# Six springs, six shares of $kT/4$

**Student:** An atom has three coordinates, but its stress tensor has six components. How can equipartition give each component an energy, and why $kT/4$ instead of $kT/2$?

**Lecturer:** Start with the definition. For a pair potential $\phi(r)$, atom $i$ with volume $V_i$ has the stress

$$\sigma_i^{\alpha\beta}=\frac{1}{2V_i}\sum_j \phi'(r_{ij})\,\frac{r_{ij}^\alpha r_{ij}^\beta}{r_{ij}},\qquad p_i=-\tfrac13\,\mathrm{tr}\,\sigma_i .$$

Tension is positive in $\sigma$, and the kinetic part of the stress is left out. In $\sum_i V_i\sigma_i$ each bond appears twice, once from each end, and the factor $\tfrac12$ cancels this. The sum is therefore $\sum_{\rm bonds}\phi' r^\alpha r^\beta/r$. That is the derivative of the potential energy with respect to a homogeneous deformation, so it equals the total volume times the configurational virial stress.

The general statement then takes three premises:

1. Classical harmonic motion gives a mean potential energy of $3kT/2$ per atom.
2. All of this energy is elastic energy of the atomic-level stresses.
3. The six components share it equally.

With bulk modulus $B$, shear modulus $G$ and fluctuations $\delta$ about the mean, these premises give

$$\frac{V\langle\delta p^2\rangle}{2B}=\frac{V\langle\delta\tau_m^2\rangle}{2G}=\frac{kT}{4},\qquad m=1,\dots,5 .$$

The five shears are $\sigma_{xy}$, $\sigma_{yz}$, $\sigma_{zx}$, $(\sigma_{xx}-\sigma_{yy})/2$ and $(2\sigma_{zz}-\sigma_{xx}-\sigma_{yy})/(2\sqrt3)$. With this normalisation the isotropic elastic energy density is $p^2/2B+\sum_m\tau_m^2/2G$.

**Student:** Premises 2 and 3 are assumptions. Show me a case where they can be proved.

**Lecturer:** Take a model atom in an amorphous metal line, held at the origin. It has six neighbours, and each slides on a fixed ray. If every neighbour has one coordinate, six is the smallest number that lets six stress components vary independently. With $g=(1+\sqrt5)/2$, the rays point along

$$(0,1,\pm g),\quad(1,\pm g,0),\quad(\pm g,0,1),$$

each divided by $\sqrt{1+g^2}$. These unit vectors $\mathbf n_k$ lie on the six fivefold axes of an icosahedron. They satisfy

$$\sum_k n_k^\alpha n_k^\beta=2\delta_{\alpha\beta},\qquad \sum_k (n_k^x n_k^y)^2=\tfrac25 .$$

Each neighbour interacts with the centre through

$$\phi(r)=\tfrac12K\ln^2(r/a).$$

**Student:** Why a logarithm? A spring would be simpler.

**Lecturer:** The stress contains $r\phi'(r)$. With $q=\ln(r/a)$ this is $Kq$, which is linear at every amplitude. Near $r=a$ the potential is a spring of stiffness $K/a^2$. The stress of the central atom, with fixed volume $V$, is

$$\sigma=\frac{K}{2V}\sum_k q_k\,\mathbf n_k\mathbf n_k^{T},\qquad p=-\frac{K}{6V}\sum_k q_k .$$

The atom owns half of each bond energy, so its energy is $E=\tfrac14K\sum_k q_k^2$.

Against an ordinary spring, $\phi=\tfrac12K(r/a-1)^2$, which has the same stiffness at $r=a$, the logarithmic potential gives a straight line when $r\phi'/K$ is plotted over $q$. The spring's curve touches this line at $q=0$ and bends above it on both sides, so its stress is linear in $q$ only for small amplitudes. In these scaled variables the curves are the same for every $K$ and $a$.

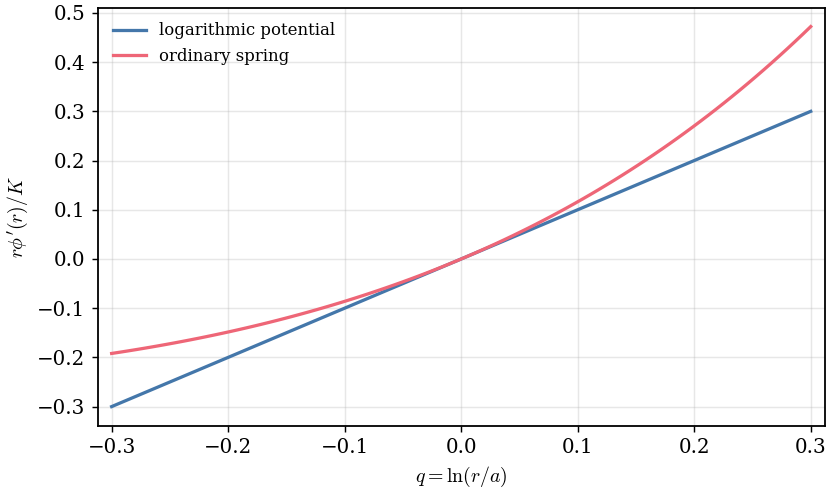

**Student:** Which moduli belong to this atom?

**Lecturer:** Those of a homogeneous strain applied to the reference cluster, in which all $r=a$. A dilation $\theta=\ln(\text{volume ratio})$ gives every bond $q=\theta/3$, so $E=K\theta^2/6$. Setting this equal to $VB\theta^2/2$ gives $B$. A small shear $\gamma$ in the $xy$ plane gives $q_k=\gamma n_k^xn_k^y$, so $E=K\gamma^2/10$ to second order. Setting this equal to $VG\gamma^2/2$ gives $G$:

$$B=\frac{K}{3V},\qquad G=\frac{K}{5V}.$$

Icosahedral symmetry makes the elastic tensor isotropic, so the same $G$ serves all five shears. Inserting $\sigma$ now gives an identity in the six $q_k$:

$$\frac K4\sum_k q_k^2=\frac{Vp^2}{2B}+\sum_{m=1}^5\frac{V\tau_m^2}{2G}.$$

This proves premise 2 for the model. The identity also says that the six scaled stresses are an orthogonal rotation of the six $q_k$, because a linear map between six-dimensional spaces that preserves the sum of squares is orthogonal.

**Student:** You still need the thermal average, and a neighbour moves in $r$, not in $q$.

**Lecturer:** The change of variable supplies a factor, since $dr=a\,e^{q}dq$. The Boltzmann weight of one bond is

$$e^{-Kq^2/2kT}\,e^{q}\,dq .$$

Completing the square gives a Gaussian with

$$\langle q\rangle=\frac{kT}{K},\qquad \langle\delta q^2\rangle=\frac{kT}{K}.$$

The extra factor shifts the mean and leaves the variance unchanged. The six $q_k$ are independent and have equal variances, and an orthogonal rotation preserves both properties. Each stress component therefore carries

$$\frac K4\,\langle\delta q^2\rangle=\frac{kT}{4}.$$

This proves premise 3 for the model, at any temperature in classical statistics. It also answers your first question. A whole bond carries a fluctuation energy $kT/2$, and the atom owns half of it.

**Student:** And the shifted mean?

**Lecturer:** It produces an isotropic mean stress with $\langle p\rangle=-kT/V$. The mean energy is then

$$\langle E\rangle=\frac{3kT}{2}+\frac{V\langle p\rangle^2}{2B}.$$

The first term is the fluctuation energy, shared six ways. This is why the rule has to be written with $\delta p$.

**Student:** Put in numbers, and get the model's values without using the rule.

**Lecturer:** Take $T=$ 700 K, with assumed parameters $K=$ 20 eV and $V=$ 0.012 nm³. The moduli are $B=$ 89.0 GPa and $G=$ 53.4 GPa, and the mean pressure is −0.805 GPa. For the model column, the variance of $q$ comes from numerical integration of the Boltzmann factor over $r$. The other column uses the general statement.

| Quantity | Model | General statement |
|---|---|---|
| rms $\delta p$ (GPa) | 5.99 | 5.99 |
| rms $\delta\tau_m$ (GPa) | 4.64 | 4.64 |
| energy per component (meV) | 15.1 | 15.1 |

The columns agree. The shear stresses fluctuate less than the pressure because $G/B=3/5$, while the energies are equal.

**Student:** You chose six neighbours to make the count work. Put twelve around the atom.

**Lecturer:** Add a neighbour at the opposite end of each axis, again sliding independently. Both moduli double, and so do the stress variances. Each component still carries $kT/4$. The atom's half-bonds, however, now have a fluctuation energy of $12\times kT/4=3kT$, and the stresses account for $3kT/2$ of it. The rest lies in the six differences between opposite bonds, which leave the stress unchanged. Premise 2 fails here, although the value per component survives.

**Student:** Then is $kT/4$ safe whenever the motion is harmonic?

**Lecturer:** No. Fix all twelve neighbours at distance $a$ and release the centre. For a small displacement $\mathbf u$, opposite bonds have $q=\mp\,\mathbf n_k\cdot\mathbf u/a$. The potential energy is $2Ku^2/a^2$ to second order, and its mean is $3kT/2$ to leading order in $T$. The two contributions to the stress from each axis cancel to first order in $\mathbf u$. The stress therefore begins at order $u^2$, and its elastic energy at order $T^2$. At order $T$, each component carries zero instead of $kT/4$.

**Student:** So the three coordinates alone do not give the result.

**Lecturer:** They fix the energy $3kT/2$. The value $kT/4$ also requires that this energy appear in the stresses and be shared equally. The six-neighbour atom meets the first condition by an identity, and the second because its six $q_k$ fluctuate independently with equal variances. The caged atom violates the first.